# Reflection from a graded layer: the Riccati equation for s polarisation

In a layer whose refractive index varies with depth, the gradient couples the downward and the upward wave between the two surfaces. This page introduces a local reflection ratio $r(z)$, derives its differential equation, and solves it for a model oxynitride film with graded nitrogen content.

**Conventions**

- The time factor is $e^{-i\omega t}$. The $z$ axis points from the ambient into the substrate. The film fills $0<z<d$.
- All media are isotropic and non-magnetic, and their permittivity $\varepsilon(z)$ depends on depth alone.
- The plane of incidence is $xz$, and the electric field points along $y$ (s polarisation). The ambient has index 1 and the angle of incidence is $\theta$.
- A prime means $d/dz$. The vacuum wavenumber is $k_0=2\pi/\lambda$.
- Absorption means $\mathrm{Im}\,\varepsilon>0$.

## Problem 1. The field equation

Reduce Maxwell's equations to one equation for the field amplitude, and find what is continuous at an abrupt interface.

**Solution.** Write the field as $E_y=E(z)\,e^{i(k_xx-\omega t)}$ with $k_x=k_0\sin\theta$. Translation symmetry along $x$ makes $k_x$ the same at every depth. Since $E_y$ does not depend on $y$, the field has zero divergence, and the two curl equations combine to $\nabla^2E_y+k_0^2\varepsilon E_y=0$. Hence

$$E''+q^2E=0,\qquad q(z)=k_0\sqrt{\varepsilon(z)-\sin^2\theta}.$$

The root is taken with $\mathrm{Re}\,q>0$ and $\mathrm{Im}\,q\ge0$. In a uniform medium $e^{iqz}$ then travels towards $+z$ and does not grow in that direction.

Faraday's law gives the tangential magnetic field $H_x=iE'/(\omega\mu_0)$. Tangential $E_y$ and $H_x$ are continuous, so both $E$ and $E'$ are continuous, even where $q$ jumps.

The time-averaged energy flux along $z$ is

$$S_z=-\tfrac12\mathrm{Re}(E_yH_x^*)=\frac{1}{2\omega\mu_0}\mathrm{Re}(iE\,E'^*).$$

## Problem 2. Splitting the field into two local waves

At each depth define amplitudes $A$ and $B$ by

$$E=A+B,\qquad E'=iq(A-B).$$

Find the equations that $A$ and $B$ obey where $q$ is differentiable and non-zero.

**Solution.** The two definitions fix both amplitudes:

$$A=\tfrac12\left(E+\frac{E'}{iq}\right),\qquad B=\tfrac12\left(E-\frac{E'}{iq}\right).$$

In a uniform region $A\propto e^{iqz}$ and $B\propto e^{-iqz}$, so they are the downward and the upward wave. In a graded region the definition refers to the value of $q$ at that depth.

Differentiating $E=A+B$ gives

$$A'+B'=iq(A-B).$$

Differentiating $E'=iq(A-B)$ and inserting $E''=-q^2(A+B)$ gives

$$A'-B'=iq(A+B)-\frac{q'}{q}(A-B).$$

Half the sum and half the difference are

$$A'=iqA-\frac{q'}{2q}(A-B),\qquad B'=-iqB+\frac{q'}{2q}(A-B).$$

The terms with $q'$ couple the two waves. If $q'=0$, each wave keeps its own amplitude up to the propagation factor.

## Problem 3. The Riccati equation

Derive the equation for $r=B/A$, state its starting value, and show that $|r|<1$ in a lossless layer on a substrate that takes up energy.

**Solution.** The quotient rule gives $r'=B'/A-rA'/A$. With the results of Problem 2,

$$r'=-iqr+\frac{q'}{2q}(1-r)-r\left[iq-\frac{q'}{2q}(1-r)\right].$$

The two propagation terms add, and the coupling terms combine to $(1-r)(1+r)$:

$$\boxed{\;\frac{dr}{dz}=-2iq\,r+\frac{q'}{2q}\,(1-r^2)\;}$$

The derivation used the wave equation, a differentiable non-zero $q$, and $A\neq0$.

**Starting value.** No wave comes up from deep inside the uniform, semi-infinite substrate. There $B=0$, so $r=0$. The equation is therefore integrated upwards, from the substrate towards the ambient.

**Bound.** For real $q$ the flux of Problem 1 becomes

$$S_z=\frac{q}{2\omega\mu_0}\left(|A|^2-|B|^2\right).$$

It is constant through a lossless layer. At the substrate surface it equals $\mathrm{Re}(q_s)|E|^2/(2\omega\mu_0)$, which is positive for $\mathrm{Re}\,q_s>0$ and a non-zero field. Hence $|B|<|A|$ throughout the layer. This gives $|r|<1$ and also secures $A\ne0$.

**Change of modulus.** Multiplying the Riccati equation by $2r^*$ and taking the real part gives, for real $q$,

$$\frac{d|r|^2}{dz}=\frac{q'}{q}\,\mathrm{Re}(r)\,(1-|r|^2).$$

A gradient thus changes $|r|^2$ without absorption. The conserved quantity is the flux, which also contains $q|A|^2$.

**Other time factor.** Under $e^{+i\omega t}$ all complex amplitudes are conjugated. The equation for $\tilde r=r^*$ follows by conjugation, with $\tilde q=q^*$:

$$\tilde r'=+2i\tilde q\,\tilde r+\frac{\tilde q'}{2\tilde q}(1-\tilde r^2).$$

## Problem 4. Abrupt interfaces and uniform layers

Find how $r$ changes where $q$ jumps from $q_-$ (above) to $q_+$ (below). Show that the Riccati equation contains the same rule, and treat a uniform layer.

**Solution.** From the definitions of $A$ and $B$,

$$\frac{E'}{iE}=q\,\frac{1-r}{1+r}.$$

The left side is continuous wherever $E\neq0$. Therefore

$$q_-\frac{1-r_-}{1+r_-}=q_+\frac{1-r_+}{1+r_+}.$$

Define $\rho=(q_--q_+)/(q_-+q_+)$, so that $q_+/q_-=(1-\rho)/(1+\rho)$. Solving for $r_-$ gives

$$r_-=\frac{\rho+r_+}{1+\rho\,r_+}.$$

With $r_+=0$ in the substrate this is $r_-=\rho$, the Fresnel coefficient for s polarisation.

**The same rule from the Riccati equation.** Let $q$ change smoothly between fixed end values over a thickness that tends to zero. The integral of $-2iqr$ tends to zero for bounded $q$ and $r$, and $r'=(q'/2q)(1-r^2)$ remains. Then

$$\frac{d}{dz}\left[q\,\frac{1-r}{1+r}\right]=q'\,\frac{1-r}{1+r}-\frac{2q\,r'}{(1+r)^2}=0,$$

which is the continuity condition just used.

**Uniform layer.** With $q'=0$ the equation gives $r(0)=r(d)\,e^{2iqd}$. Here $r(0)$ and $r(d)$ are taken just inside the layer. Applying the interface rule at the bottom and at the top gives

$$r_{\rm top}=\frac{\rho_{\rm top}+\rho_{\rm bot}\,e^{2iqd}}{1+\rho_{\rm top}\,\rho_{\rm bot}\,e^{2iqd}}.$$

## Problem 5. Integral form and weak gradients

Let $\phi(z)=\int_0^z q\,dz'$ and $\Phi=\phi(d)$. Convert the Riccati equation into an integral equation, and find $r(0)$ to first order in the gradient for a fixed ratio $r_b=r(d)$ just above the substrate.

**Solution.** Multiplication by $e^{2i\phi}$ absorbs the propagation term:

$$\frac{d}{dz}\left(r\,e^{2i\phi}\right)=\frac{q'}{2q}(1-r^2)\,e^{2i\phi}.$$

Integration from $0$ to $d$ yields

$$r(0)=r_b\,e^{2i\Phi}-\int_0^d\frac{q'}{2q}\,(1-r^2)\,e^{2i\phi}\,dz.$$

The first term is the reflection from the bottom, delayed by the round trip. The integral collects the reflections that the gradient produces at each depth.

To zeroth order in $q'/q$ the ratio inside the film is $r=r_b\,e^{2i(\Phi-\phi)}$. Inserting it on the right gives the first-order result

$$r(0)\simeq r_b\,e^{2i\Phi}-\int_0^d\frac{q'}{2q}\left[1-r_b^2\,e^{4i(\Phi-\phi)}\right]e^{2i\phi}\,dz.$$

## Problem 6. A profile with a closed solution

Let $1/q$ vary linearly with depth, from $1/q_1$ at the top of the film to $1/q_2$ at its bottom, with real positive $q_1$ and $q_2$. Solve for $r(0)$.

**Solution.** For this profile the combination

$$\gamma=\frac{q'}{2q^2}=-\frac12\frac{d}{dz}\frac1q=\frac{1}{2d}\left(\frac1{q_1}-\frac1{q_2}\right)$$

is constant. Since $d\phi=q\,dz$, we have $d(\ln q)/d\phi=q'/q^2=2\gamma$. The total phase for $q_1\neq q_2$ is therefore

$$\Phi=\frac{1}{2\gamma}\ln\frac{q_2}{q_1}.$$

Dividing the Riccati equation by $q$ leaves constant coefficients:

$$\frac{dr}{d\phi}=-2ir+\gamma(1-r^2).$$

It is simplest to solve the linear equations behind it. Divide the equations of Problem 2 by $q$ and set $A=e^{-\gamma\phi}a$, $B=e^{-\gamma\phi}b$. The common factor leaves $r=b/a$ unchanged, and

$$\frac{d}{d\phi}\begin{pmatrix}a\\b\end{pmatrix}=K\begin{pmatrix}a\\b\end{pmatrix},\qquad K=\begin{pmatrix}i&\gamma\\ \gamma&-i\end{pmatrix},\qquad K^2=-(1-\gamma^2)\,\mathbb 1.$$

Take $|\gamma|<1$ and define

$$s=\sqrt{1-\gamma^2},\qquad C=\cos(s\Phi),\qquad S=\frac{\sin(s\Phi)}{s}.$$

The exponential series then sums to $e^{-K\Phi}=C\,\mathbb 1-S\,K$. Acting on the bottom vector $(1,r_b)$, it gives the top vector up to a common factor. The ratio of its components is

$$\boxed{\;r(0)=\frac{r_b\,(C+iS)-\gamma S}{(C-iS)-\gamma\,r_b\,S}\;}$$

The ratio at an inner depth follows by replacing $\Phi$ with the remaining phase $\Phi-\phi(z)$.

**Check at $\gamma\to0$ with fixed $\Phi$.** Here $C\pm iS\to e^{\pm i\Phi}$, and $r(0)\to r_b\,e^{2i\Phi}$, as for a uniform layer.

**Check at first order.** Expanding the boxed formula in $\gamma$ at fixed $\Phi$ and $r_b$ gives

$$r(0)\simeq r_b\,e^{2i\Phi}-\gamma\sin\Phi\;e^{i\Phi}\left(1-r_b^2\,e^{2i\Phi}\right).$$

The integral of Problem 5 gives the same expression, because $(q'/2q)\,dz=\gamma\,d\phi$.

## Problem 7. Graded oxynitride film at the working wavelength

Light of vacuum wavelength 633 nm falls at 60° on a film of thickness 100 nm. The film is a model SiON layer on a model silicon substrate, with these assumed parameters:

- The permittivity of the film mixes linearly, $\varepsilon=(1-x)\,n_{\rm o}^2+x\,n_{\rm n}^2$. Here $x$ is the nitride fraction, which measures the nitrogen content. The assumed end-point indices are $n_{\rm o}=$ 1.46 for oxide and $n_{\rm n}=$ 2.0 for nitride.
- The assumed nitride fraction is 0.1 at the top and 0.8 at the bottom. Between them $1/q$ is assumed linear in depth at the stated angle.
- The substrate index has an assumed real part 3.9 and an assumed imaginary part 0.02.

Find the profile, the local ratio $r$ and the reflectance $R$.

**Solution.** The end values of the normal wavenumber are $q_1/k_0=$ 1.252 and $q_2/k_0=$ 1.696. Problem 6 then gives $\gamma=$ 0.105 and $\Phi=$ 1.441 rad.

The substrate starts with $r=0$. The interface rule gives the ratio just above it,

$$r_b=\frac{q_2-q_s}{q_2+q_s},\qquad q_s=k_0\sqrt{n_s^2-\sin^2\theta}.$$

The closed solution carries this value upwards. The index follows from $n^2=\sin^2\theta+(q/k_0)^2$, and the nitride fraction from the mixing rule.

| $z/d$ | $x$ | $n$ | $\mathrm{Re}\,r$ | $\mathrm{Im}\,r$ | $\lvert r\rvert^2$ |
|---|---|---|---|---|---|
| 1 | 0.800 | 1.904 | -0.383 | -0.002 | 0.1468 |
| 3/4 | 0.560 | 1.783 | -0.299 | -0.288 | 0.1725 |
| 1/2 | 0.372 | 1.681 | -0.067 | -0.425 | 0.1847 |
| 1/4 | 0.222 | 1.595 | 0.180 | -0.386 | 0.1812 |
| 0 | 0.100 | 1.523 | 0.345 | -0.217 | 0.1661 |

The rows run in the direction of integration, and all values of $r$ are taken inside the film. Because $q'>0$ here, the modulus equation of Problem 3 makes $|r|^2$ grow on the way up while $\mathrm{Re}\,r<0$, and shrink while $\mathrm{Re}\,r>0$.

The last step crosses the top surface. With $q_0=k_0\cos\theta$ in the ambient,

$$r_{\rm top}=\frac{\rho_{\rm top}+r(0)}{1+\rho_{\rm top}\,r(0)},\qquad \rho_{\rm top}=\frac{q_0-q_1}{q_0+q_1},\qquad R=|r_{\rm top}|^2.$$

The ambient is lossless and $q_0$ is real, so $R$ is the reflected fraction of the incident flux. The model film has

**$R=$ 0.07394.**

Using the first-order form of $r(0)$ from Problem 6 instead gives $R=$ 0.07091.

**Check with uniform slabs.** Replace the gradient by 256 abrupt steps with equal ratios of $q$. Neighbouring steps are separated by the phase $\Phi$ divided by the number of steps, with half that phase at each end of the film. Only the interface rule and the uniform-layer factor of Problem 4 enter. The resulting reflectance $R_{\rm slabs}$ compares with the closed result as $R_{\rm slabs}/R-1=$ 4 × 10⁻⁶.

## Problem 8. What the gradient contributes

Compare the film of Problem 7 with two others of the same thickness $d$ and the same phase $\Phi$, on the same substrate:

1. a uniform film;
2. the mirrored film, with the nitrogen-rich side at the top.

**Solution.** The uniform film needs $\bar q=\Phi/d$. Its index is $\bar n=\sqrt{\sin^2\theta+(\bar q/k_0)^2}=$ 1.691, and the uniform-layer formula of Problem 4 gives its reflectance.

Mirroring exchanges $q_1$ and $q_2$. This reverses the sign of $\gamma$ and leaves $\Phi$ unchanged, since the integral of $q$ over the film is unaffected. Both interface coefficients must be recomputed with the exchanged values.

| Film | $\gamma$ | $R$ |
|---|---|---|
| nitrogen-rich at the bottom | 0.105 | 0.07394 |
| uniform | 0 | 0.02509 |
| nitrogen-rich at the top | −0.105 | 0.003145 |

The reflectance is largest with the nitrogen-rich side at the bottom and smallest with it at the top. All three films share $d$, $\Phi$, wavelength, angle and substrate. Thickness and total phase therefore do not determine $R$ in this model: the direction of the gradient enters through the coupling term $(q'/2q)(1-r^2)$ and through the values of $q$ at the two interfaces.

The plot below shows $R$ for the three films when their common thickness, and with it $\Phi$, is varied at a wavelength of 633 nm and an angle of 60°, with the substrate, the end values $q_1$ and $q_2$ of the graded films and the index of the uniform film held fixed. Compared with the uniform film, the reflectance minimum lies at a larger phase with the nitrogen-rich side at the bottom and at a smaller phase with it at the top. The order found at the marked phase is therefore not general: towards the right edge of the plot it is reversed.

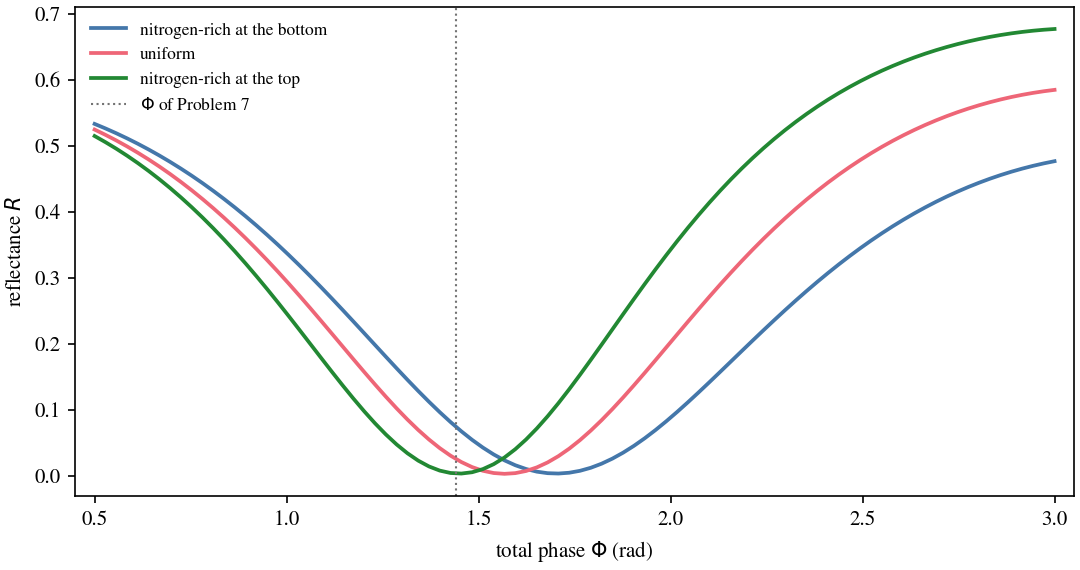

